\section*{Density of states at a high-order van Hove point}

\subsection*{1. Premises and conventions}

Consider independent electrons in a two-dimensional band $\varepsilon(\mathbf k)$, with wave vector and energy measured from the point under study. The density of states per unit area for one branch (one spin direction, one valley) is
\begin{equation}\label{dos}
g(E)=\int\frac{d^2k}{(2\pi)^2}\,\delta\bigl(E-\varepsilon(\mathbf k)\bigr).
\end{equation}
In Sections 1--6, wave numbers and energies are pure numbers in arbitrary fixed units. Upper signs refer to $E>0$, lower signs to $E<0$.

Fix two exponents $a,b>0$ and call $am+bn$ the \emph{weight} of the monomial $k_x^mk_y^n$. Write $\varepsilon=\varepsilon_0+\varepsilon_1$ and adopt four premises.

\begin{itemize}
\item[(P1)] $\varepsilon_0$ is a real polynomial whose monomials all have weight 1, and $a+b<1$. Equivalently, for every $s>0$,
\begin{equation}\label{scaling}
\varepsilon_0(s^ak_x,s^bk_y)=s\,\varepsilon_0(k_x,k_y),\qquad \sigma\equiv a+b<1 .
\end{equation}
\item[(P2)] $\nabla\varepsilon_0\neq0$ for $\mathbf k\neq0$.
\item[(P3)] Near the origin, $\varepsilon_1$ is a convergent power series whose monomials have weight at least $1+\lambda$, with $\lambda>0$.
\item[(P4)] For some $E_*>0$ the set $|\varepsilon|\le E_*$ is compact and $\varepsilon$ is smooth around it. The level set $\varepsilon=0$ contains no critical point other than the origin.
\end{itemize}

A linear term in $\varepsilon_0$ would need $a=1$ or $b=1$. A term $k_xk_y$ would need $a+b=1$. The terms $k_x^2$ and $k_y^2$ together would need $a=b=1/2$. All three cases are excluded by $\sigma<1$, so both the gradient and the Hessian determinant of $\varepsilon_0$ vanish at the origin. A critical point with vanishing Hessian determinant is called a \emph{high-order van Hove point}.

Two standard formulas are used. If the zeros $x_i$ of $G$ are simple,
\begin{equation}\label{delta}
\int dx\,\chi(x)\,\delta\bigl(G(x)\bigr)=\sum_i\frac{\chi(x_i)}{|G'(x_i)|}.
\end{equation}
For $\alpha,\beta>0$, Euler's beta function is
\begin{equation}\label{beta}
\begin{aligned}
\mathcal B(\alpha,\beta)&=\int_0^1x^{\alpha-1}(1-x)^{\beta-1}dx
=\int_0^\infty\frac{x^{\alpha-1}\,dx}{(1+x)^{\alpha+\beta}}\\
&=2\int_0^{\pi/2}\cos^{2\alpha-1}\psi\,\sin^{2\beta-1}\psi\,d\psi
=\frac{\Gamma(\alpha)\Gamma(\beta)}{\Gamma(\alpha+\beta)}.
\end{aligned}
\end{equation}

\subsection*{2. Exponent and amplitudes}

Let $g_0$ be the integral \eqref{dos} for $\varepsilon_0$, taken over the whole plane. Substitute $k_x=s^ak_x'$, $k_y=s^bk_y'$. The area element gains a factor $s^\sigma$, and $\delta(E-s\varepsilon_0)=s^{-1}\delta(E/s-\varepsilon_0)$. Hence
\begin{equation}\label{homog}
g_0(E)=s^{\sigma-1}g_0(E/s).
\end{equation}
The choice $s=|E|$ gives $g_0(E)=g_0(\pm1)\,|E|^{\sigma-1}$. The level curves may run to infinity, so it remains to show that $g_0(\pm1)$ is finite.

Introduce coordinates adapted to the scaling:
\begin{equation}\label{coords}
k_x=\rho^a\cos\theta,\qquad k_y=\rho^b\sin\theta,\qquad \rho>0,\quad 0\le\theta<2\pi .
\end{equation}
For $\mathbf k\ne0$ the quantity $k_x^2\rho^{-2a}+k_y^2\rho^{-2b}$ decreases strictly from $\infty$ to $0$ as $\rho$ grows. It equals 1 at a single $\rho$, which then fixes $\theta$. The map is therefore one-to-one onto the punctured plane. Its Jacobian is
\begin{equation}\label{jac}
\det\begin{pmatrix}a\rho^{a-1}\cos\theta&-\rho^a\sin\theta\\ b\rho^{b-1}\sin\theta&\rho^b\cos\theta\end{pmatrix}
=\rho^{\sigma-1}J(\theta),\qquad J=a\cos^2\theta+b\sin^2\theta>0 .
\end{equation}
By \eqref{scaling} with $s=\rho$,
\begin{equation}\label{sep}
\varepsilon_0=\rho f(\theta),\qquad f(\theta)\equiv\varepsilon_0(\cos\theta,\sin\theta).
\end{equation}

\emph{The zeros of $f$ are simple.} Suppose $f=f'=0$ at some angle. Then $\partial_\rho\varepsilon_0=f$ and $\partial_\theta\varepsilon_0=\rho f'$ both vanish there. The Jacobian is nonzero, so $\nabla\varepsilon_0=0$ at a point $\mathbf k\neq0$, against (P2). Simple zeros are isolated, so the circle carries a finite number of them, denoted $\theta_j$.

In the new coordinates
\begin{equation}\label{polar}
g_0(E)=\frac1{4\pi^2}\int_0^{2\pi}d\theta\,J(\theta)\int_0^\infty d\rho\,\rho^{\sigma-1}\delta\bigl(E-\rho f(\theta)\bigr).
\end{equation}
The argument of the delta function has a root, $\rho=|E|/|f|$, when $f$ has the sign of $E$. By \eqref{delta} the inner integral is then $(|E|/|f|)^{\sigma-1}/|f|$, and otherwise it is zero. Thus
\begin{equation}\label{main}
g_0(E)=C_\pm|E|^{a+b-1},\qquad
C_\pm=\frac1{4\pi^2}\int_{\pm f>0}\frac{J(\theta)\,d\theta}{|f(\theta)|^{\sigma}} .
\end{equation}
Near a zero of $f$ the integrand behaves as $|\theta-\theta_j|^{-\sigma}$, which is integrable because $\sigma<1$. The same inequality thus makes the amplitudes finite and the exponent negative.

If $f$ has no zero, the origin is an extremum and one amplitude vanishes. If $f$ has a zero, it changes sign there, the origin is a saddle, and both amplitudes are positive.

\subsection*{3. Expansion with a cutoff}

Restrict \eqref{polar} to $\rho<\Lambda$ and call the result $g_\Lambda$. The root $\rho=|E|/|f|$ lies in this range when $|f|>|E|/\Lambda$, so
\begin{equation}\label{cut}
g_\Lambda(E)=\frac{|E|^{\sigma-1}}{4\pi^2}\int_{\pm f>|E|/\Lambda}\frac{J\,d\theta}{|f|^\sigma}.
\end{equation}
For small $|E|/\Lambda$, the angles counted in \eqref{main} but missing from \eqref{cut} form one short arc beside each zero $\theta_j$. On these arcs use $x=f(\theta)$ as the variable. Since $f$ is analytic and $f'(\theta_j)\ne0$, the local inverse $\theta_j(x)$ is analytic. So is
\begin{equation}\label{Hdef}
H(x)\equiv\sum_j\frac{J(\theta_j(x))}{|f'(\theta_j(x))|}=\sum_{n=0}^\infty H_nx^n
\end{equation}
in a neighbourhood of $x=0$. The missing part is
\begin{equation}
g_0-g_\Lambda=\frac{|E|^{\sigma-1}}{4\pi^2}\int_0^{|E|/\Lambda}x^{-\sigma}H(\pm x)\,dx .
\end{equation}
For $|E|/\Lambda$ inside the radius of convergence, integrate term by term. The $n$th term carries $|E|^{\sigma-1}(\pm1)^n|E|^{n+1-\sigma}=E^n$, so the fractional powers cancel:
\begin{equation}\label{series}
g_\Lambda(E)=C_\pm|E|^{\sigma-1}-\frac1{4\pi^2}\sum_{n=0}^\infty\frac{H_n\,\Lambda^{\sigma-1-n}}{n+1-\sigma}\,E^n .
\end{equation}
The cutoff adds a power series in $E$, the same series on both sides of $E=0$. It changes neither the exponent nor the amplitudes of the singular term.

\subsection*{4. Terms of higher weight}

\emph{Claim.} Under (P1)--(P4), the density of states of the full band obeys
\begin{equation}\label{limit}
\lim_{E\to0^\pm}|E|^{1-\sigma}g(E)=C_\pm .
\end{equation}

\emph{Proof.} In the coordinates \eqref{coords} a monomial is $\rho$ raised to its weight, times a trigonometric polynomial. By (P3), therefore, $\varepsilon=\rho\,\Phi(\rho,\theta)$, where $\Phi-f$, $\partial_\theta\Phi-f'$ and $\rho\,\partial_\rho\Phi$ are all $O(\rho^\lambda)$ uniformly in $\theta$. Fix a small $\Lambda$ and a large $M$, take $|E|<\Lambda/M$, and split the plane into three regions.

(i) $\rho>\Lambda$. By (P4) and compactness, for small $|E|$ the level curve has bounded length here and $|\nabla\varepsilon|$ has a positive lower bound on it. The contribution, $(2\pi)^{-2}\int d\ell/|\nabla\varepsilon|$ along the curve, stays bounded as $E\to0$.

(ii) $M|E|<\rho<\Lambda$. On the level curve $|\Phi|=|E|/\rho<1/M$. For small $\Lambda$ and large $M$ this confines $\theta$ to fixed short intervals around the $\theta_j$, on which $|\partial_\theta\Phi|\ge c_1>0$. At given $\rho$ each interval holds at most one root, and by \eqref{delta} that root contributes at most $\max J/(c_1\rho)$ to the $\theta$ integral. The contribution of the region is therefore at most
\begin{equation}
c_2\int_{M|E|}^\infty\rho^{\sigma-2}d\rho=\frac{c_2\,M^{\sigma-1}}{1-\sigma}\,|E|^{\sigma-1},
\end{equation}
with $c_2$ independent of $E$ and $M$.

(iii) $\rho<M|E|$. Put $\rho=|E|t$. The contribution is $|E|^{\sigma-1}$ times
\begin{equation}\label{inner}
\frac1{4\pi^2}\int_0^{2\pi}d\theta\,J\int_0^Mdt\,t^{\sigma-1}\,\delta\bigl(\pm1-t\,\Phi(|E|t,\theta)\bigr).
\end{equation}
As $E\to0$, the function $t\Phi$ and its first derivatives converge uniformly to $tf$ and its first derivatives. The curve $tf=\pm1$ is regular, stays away from $t=0$, and for large $M$ meets $t=M$ transversally. By the implicit function theorem, \eqref{inner} converges to its value for $\Phi=f$. That value is \eqref{series} with cutoff $M$ and energy $\pm1$, namely $C_\pm+O(M^{\sigma-1})$.

Multiply the sum of the three parts by $|E|^{1-\sigma}$ and let $E\to0^\pm$. Part (i) drops out, and the rest differs from $C_\pm$ by $O(M^{\sigma-1})$. Since $M$ is arbitrarily large and $\sigma<1$, \eqref{limit} follows.

\subsection*{5. The saddle $Ak_x^2-Bk_y^4$}

Take $\varepsilon_0=Ak_x^2-Bk_y^4$ with $A,B>0$. Then $a=1/2$, $b=1/4$ and $\sigma-1=-1/4$. The gradient $(2Ak_x,-4Bk_y^3)$ is nonzero away from the origin, so (P2) holds.

Do the $k_x$ integral first. Where $E+Bk_y^4>0$ there are two roots, at each of which $|\partial\varepsilon_0/\partial k_x|=2\sqrt{A(E+Bk_y^4)}$. By \eqref{delta},
\begin{equation}
g_0(E)=\frac1{4\pi^2\sqrt A}\int_{E+Bk_y^4>0}\frac{dk_y}{\sqrt{E+Bk_y^4}} .
\end{equation}
The integrand is even. Setting $k_y=(|E|/B)^{1/4}t$ gives
\begin{equation}
C_\pm=\frac{I_\pm}{2\pi^2A^{1/2}B^{1/4}},\qquad
I_+=\int_0^\infty\frac{dt}{\sqrt{t^4+1}},\qquad
I_-=\int_1^\infty\frac{dt}{\sqrt{t^4-1}} .
\end{equation}
Substitute $x=t^4$ in $I_+$ and $x=t^{-4}$ in $I_-$, and use \eqref{beta}:
\begin{equation}
\begin{aligned}
I_+&=\frac14\int_0^\infty\frac{x^{-3/4}\,dx}{(1+x)^{1/2}}=\frac14\mathcal B\bigl(\tfrac14,\tfrac14\bigr)=\frac{\Gamma(1/4)^2}{4\sqrt\pi},\\
I_-&=\frac14\int_0^1\frac{x^{-3/4}\,dx}{(1-x)^{1/2}}=\frac14\mathcal B\bigl(\tfrac14,\tfrac12\bigr)=\frac{\sqrt\pi\,\Gamma(1/4)}{4\,\Gamma(3/4)} .
\end{aligned}
\end{equation}
The reflection formula gives $\Gamma(1/4)\Gamma(3/4)=\pi/\sin(\pi/4)=\pi\sqrt2$, so $I_+/I_-=\sqrt2$. Therefore
\begin{equation}\label{quartic}
g_0(E)=C_\pm|E|^{-1/4},\qquad
C_+=\frac{\Gamma(1/4)^2}{8\pi^{5/2}A^{1/2}B^{1/4}},\qquad
\frac{C_+}{C_-}=\sqrt2 .
\end{equation}
The ratio is independent of $A$ and $B$. The larger amplitude lies on the side toward which the quadratic direction disperses.

The remaining monomial of weight 1 is $k_xk_y^2$. If a term $Lk_xk_y^2$ is added, the shift $k_x\to k_x-\tfrac12(L/A)k_y^2$, which has unit Jacobian, removes it and replaces $B$ by $B+\tfrac14L^2/A$. The exponent and the ratio are unchanged.

\subsection*{6. The monkey saddle}

With $k_x+ik_y=ke^{i\varphi}$ and $K>0$, take
\begin{equation}\label{monkey}
\varepsilon_0=K\,\mathrm{Re}\,(k_x+ik_y)^3=K(k_x^3-3k_xk_y^2)=Kk^3\cos3\varphi .
\end{equation}
Here $a=b=1/3$ and $\sigma-1=-1/3$. Since $|\nabla\varepsilon_0|=3Kk^2$, (P2) holds. The dispersion is odd, $\varepsilon_0(-\mathbf k)=-\varepsilon_0(\mathbf k)$, so the substitution $\mathbf k\to-\mathbf k$ in \eqref{dos} gives $g_0(-E)=g_0(E)$. Hence $C_+=C_-\equiv C$.

The coordinates \eqref{coords} are $\rho=k^3$ and $\theta=\varphi$, with $J=1/3$ and $f=K\cos3\theta$. There are three equal arcs on which $f>0$. On each, the substitution $\psi=3\theta$ brings a factor $1/3$, so
\begin{equation}
\int_{f>0}\frac{d\theta}{(\cos3\theta)^{2/3}}=\int_{-\pi/2}^{\pi/2}\frac{d\psi}{(\cos\psi)^{2/3}}=\mathcal B\bigl(\tfrac16,\tfrac12\bigr).
\end{equation}
Equation \eqref{main} becomes
\begin{equation}\label{monkeydos}
g_0(E)=C\,|E|^{-1/3},\qquad
C=\frac{\mathcal B(\frac16,\frac12)}{12\pi^2K^{2/3}}=\frac{\Gamma(1/6)}{12\pi^{3/2}\,\Gamma(2/3)\,K^{2/3}} .
\end{equation}

For a disc $k<k_c$ the cutoff is $\Lambda=k_c^3$. The function $f$ has six zeros, and $|f'|=3\sqrt{K^2-x^2}$ where $f=x$. Thus $H(x)=\frac23(K^2-x^2)^{-1/2}$, which is even, and \eqref{series} reads
\begin{equation}
g_\Lambda(E)=C\,|E|^{-1/3}-\frac1{2\pi^2Kk_c}+O(E^2).
\end{equation}

\subsection*{7. Monkey saddle in a model of biased Bernal bilayer graphene}

\emph{Model.} Order the sublattices as $(A_1,B_1,A_2,B_2)$ and measure $\mathbf k$ from the valley centre. Take as the Hamiltonian of one valley $\gamma_1h$, with
\begin{equation}\label{ham}
h=\begin{pmatrix}u&z^*&0&-rz\\ z&u&1&0\\ 0&1&-u&z^*\\ -rz^*&0&z&-u\end{pmatrix},
\end{equation}
\begin{equation}
z=\frac{\hbar v}{\gamma_1}(k_x+ik_y)=qe^{i\varphi},\qquad r=\frac{v_3}{v},\qquad u=\frac{U}{2\gamma_1}.
\end{equation}
The assumed parameters are the intralayer velocity $v$, the $B_1$--$A_2$ hopping energy $\gamma_1$, and the velocity $v_3$ of the $A_1$--$B_2$ hopping, all positive. The bias $U>0$ is the difference in potential energy between the layers. The other valley is the time-reversed copy, $\mathbf k\to-\mathbf k$, and has the same density of states. With spin there are four equal branches.

\emph{Secular equation.} Let $\eta$ be an eigenvalue of $h$ and put $w=\eta^2-u^2$. The off-diagonal elements link the indices in a ring, 1--2--3--4--1. The determinant $D=\det(h-\eta)$ therefore collects the identity permutation, four transpositions, two double transpositions and two four-cycles:
\begin{equation}
D=w^2-q^2\bigl[(\eta+u)^2+(\eta-u)^2\bigr]-w(1+r^2q^2)+q^4+r^2q^2+r(z^3+z^{*3}).
\end{equation}
The square bracket equals $2w+4u^2$. With $\mu=2+r^2$, the bands are the solutions of
\begin{equation}\label{secular}
D=w^2-(1+\mu q^2)\,w+(r^2-4u^2)\,q^2+2rq^3\cos3\varphi+q^4=0 .
\end{equation}
The two roots $w$ are real because $h$ is Hermitian. Their sum is $1+\mu q^2$, so the larger is at least $1/2$. Energies near $\eta=u$, where $w$ is small, thus belong to a single band: the lower conduction band, formed from the smaller root with $\eta>0$.

\emph{Critical bias.} At $q=0$ this band has $w=0$ and $\partial D/\partial w=-1$. By the implicit function theorem it is analytic in $k_x,k_y$ there. Iterating \eqref{secular} and expanding $\eta=\sqrt{u^2+w}$ gives
\begin{equation}
\eta-u=\frac{r^2-4u^2}{2u}\,q^2+\frac ru\,q^3\cos3\varphi+O(q^4).
\end{equation}
The valley centre is a local minimum for $2u<r$ and a local maximum for $2u>r$. The quadratic term vanishes at $2u=r$, that is, at the bias
\begin{equation}\label{Uc}
U_c=\gamma_1\,\frac{v_3}{v}.
\end{equation}
Set $U=U_c$ from now on. Then $w=2rq^3\cos3\varphi+q^4+O(q^5)$ and $\eta-u=w/r+O(w^2)$. The energy measured from $U_c/2$ is
\begin{equation}\label{band}
\varepsilon=\gamma_1(\eta-u)=\gamma_1\Bigl[2q^3\cos3\varphi+\frac{q^4}{r}+O(q^5)\Bigr].
\end{equation}
The first term is the monkey saddle \eqref{monkey} with
\begin{equation}\label{Kdef}
K=\frac{2\hbar^3v^3}{\gamma_1^2}.
\end{equation}

\emph{Remaining premises.} The other terms of \eqref{band} have weight at least $4/3$, so (P3) holds with $\lambda=1/3$. For bounded $w$ the term $q^4$ dominates \eqref{secular} at large $q$, so the level curves lie in a bounded region. For $\eta>0$ and $w<1/2$,
\begin{equation}\label{Deta}
\frac{\partial D}{\partial\eta}=-2\eta\,(1+\mu q^2-2w)\neq0,
\end{equation}
so the band is smooth there. At $\varepsilon=0$, \eqref{secular} reduces to $q^3(q+2r\cos3\varphi)=0$, which describes three loops $q=-2r\cos3\varphi$. On them $\partial D/\partial q=q^3$, which is nonzero away from the origin. Hence (P4) holds.

By \eqref{limit}, \eqref{monkeydos} and \eqref{Kdef}, the density of states of the four branches is asymptotic, as $E\to0$ from either side, to
\begin{equation}\label{asym}
g_{\rm as}(E)=4\,C\,|E|^{-1/3}=G_0\Bigl(\frac{\gamma_1}{|E|}\Bigr)^{1/3},\qquad
G_0=\frac{\mathcal B(\frac16,\frac12)}{3\cdot2^{2/3}}\,\frac{\gamma_1}{\pi^2\hbar^2v^2}.
\end{equation}
The velocity $v_3$ fixes the critical bias but drops out of the amplitude.

\emph{Unexpanded band.} For comparison, reduce \eqref{dos} for the band defined by \eqref{secular} to a single integral. At energy $E$ one has $\eta=r/2+E/\gamma_1$ and $w=\eta^2-r^2/4$. With $y=q^2$,
\begin{equation}
D=P(y)+2rq^3\cos3\varphi,\qquad P(y)=y^2-\mu wy+w^2-w .
\end{equation}
By \eqref{delta}, $\delta(E-\varepsilon)=\gamma_1^{-1}|\partial D/\partial\eta|\,\delta(D)$. Where $Q(y)\equiv4r^2y^3-P(y)^2$ is positive, $D$ has six zeros in $\varphi$, each with $|\partial D/\partial\varphi|=3\sqrt Q$. The angular integral of $\delta(D)$ is therefore $2/\sqrt Q$. Using $d^2k=(\gamma_1/\hbar v)^2\,\frac12\,dy\,d\varphi$, equation \eqref{Deta} and the sum over the four branches,
\begin{equation}\label{full}
g_{\rm tot}(E)=\frac{\gamma_1}{\pi^2\hbar^2v^2}\int_{Q>0}\frac{2\eta\,(1+\mu y-2w)}{\sqrt{Q(y)}}\,dy .
\end{equation}
At the energies used below, the quartic $Q$ has two real zeros $0<y_1<y_2$ and a complex pair. Write $Q=(y-y_1)(y_2-y)(y^2+p_1y+p_0)$. Matching the cubic and constant terms gives
\begin{equation}
p_1=y_1+y_2-2\mu w-4r^2,\qquad p_0=\frac{(w^2-w)^2}{y_1y_2}.
\end{equation}
The substitution $y=y_1+(y_2-y_1)\sin^2\psi$ removes the singularities at the end points:
\begin{equation}\label{smooth}
g_{\rm tot}(E)=\frac{\gamma_1}{\pi^2\hbar^2v^2}\int_0^{\pi/2}\frac{4\eta\,(1+\mu y-2w)}{\sqrt{y^2+p_1y+p_0}}\,d\psi .
\end{equation}

\subsection*{8. Numerical illustration}

Assume the round values $\gamma_1=0.4$~eV, $v=10^{6}$~m/s and $v_3=10^{5}$~m/s. All numbers below belong to the model \eqref{ham} with these values.

Equation \eqref{Uc} gives $U_c=40$~meV, and \eqref{Kdef} gives $K=3.56$~eV\,nm$^3$. With $\mathcal B(\frac16,\frac12)=7.286$, the prefactor in \eqref{asym} is $G_0=0.143$~eV$^{-1}$nm$^{-2}$. The table compares the power law \eqref{asym} with the quadrature \eqref{smooth}; both densities of states are in eV$^{-1}$nm$^{-2}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$E$ (meV) & $g_{\rm as}$ & $g_{\rm tot}$ & $g_{\rm tot}/g_{\rm as}$\\
\hline
$-0.1$ & $2.272$ & $2.263$ & $0.996$\\
$-0.001$ & $10.55$ & $10.59$ & $1.004$\\
$+0.001$ & $10.55$ & $10.58$ & $1.004$\\
$+0.1$ & $2.272$ & $2.229$ & $0.981$\\
\hline
\end{tabular}
\end{center}

On both sides of the saddle, the symmetric law \eqref{asym} reproduces the density of states of the four-band model to within 5 percent at $|E|=0.1$~meV and to within 1 percent at $|E|=0.001$~meV.

The distance $|E|$ from the saddle energy is varied in the figure, which shows the ratio $g_{\rm tot}/g_{\rm as}$ above and below the saddle at the critical bias $U_c=40$~meV, with $\gamma_1$, $v$ and $v_3$ fixed at the values above. At small $|E|$ the two curves merge and lie close to 1, as the power law with $C_+=C_-$ requires. They separate at larger $|E|$, where the terms of higher weight break the symmetry between $E$ and $-E$.

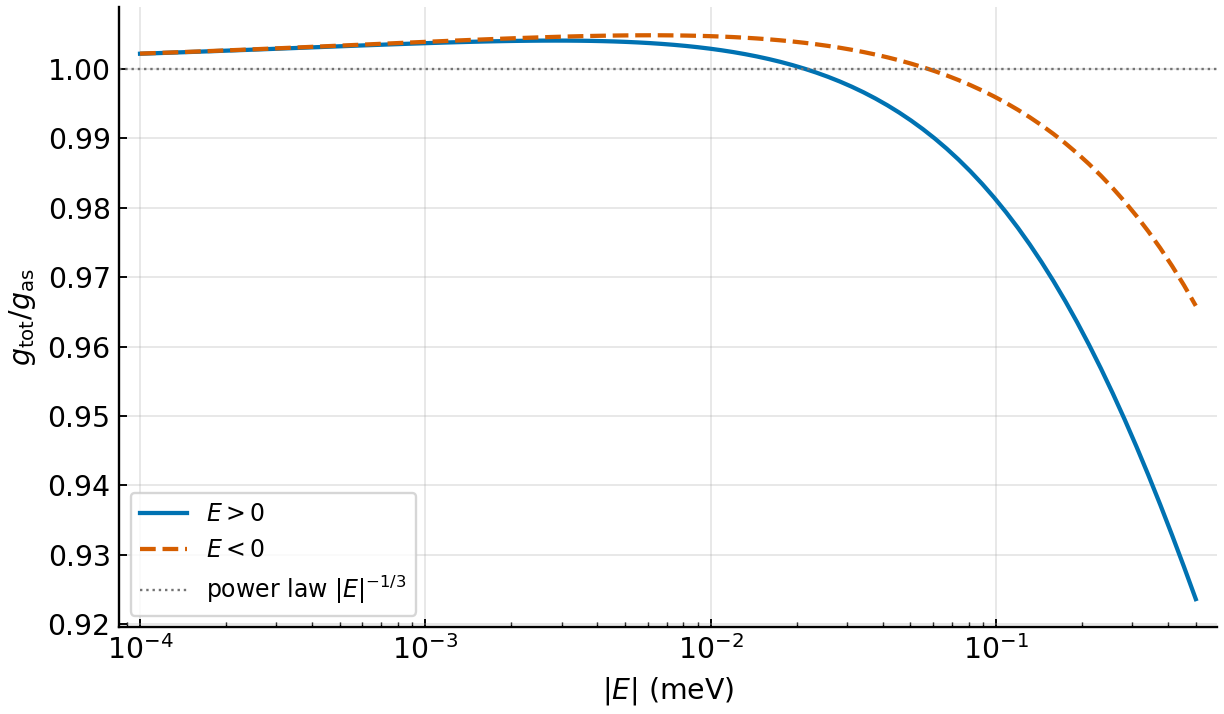

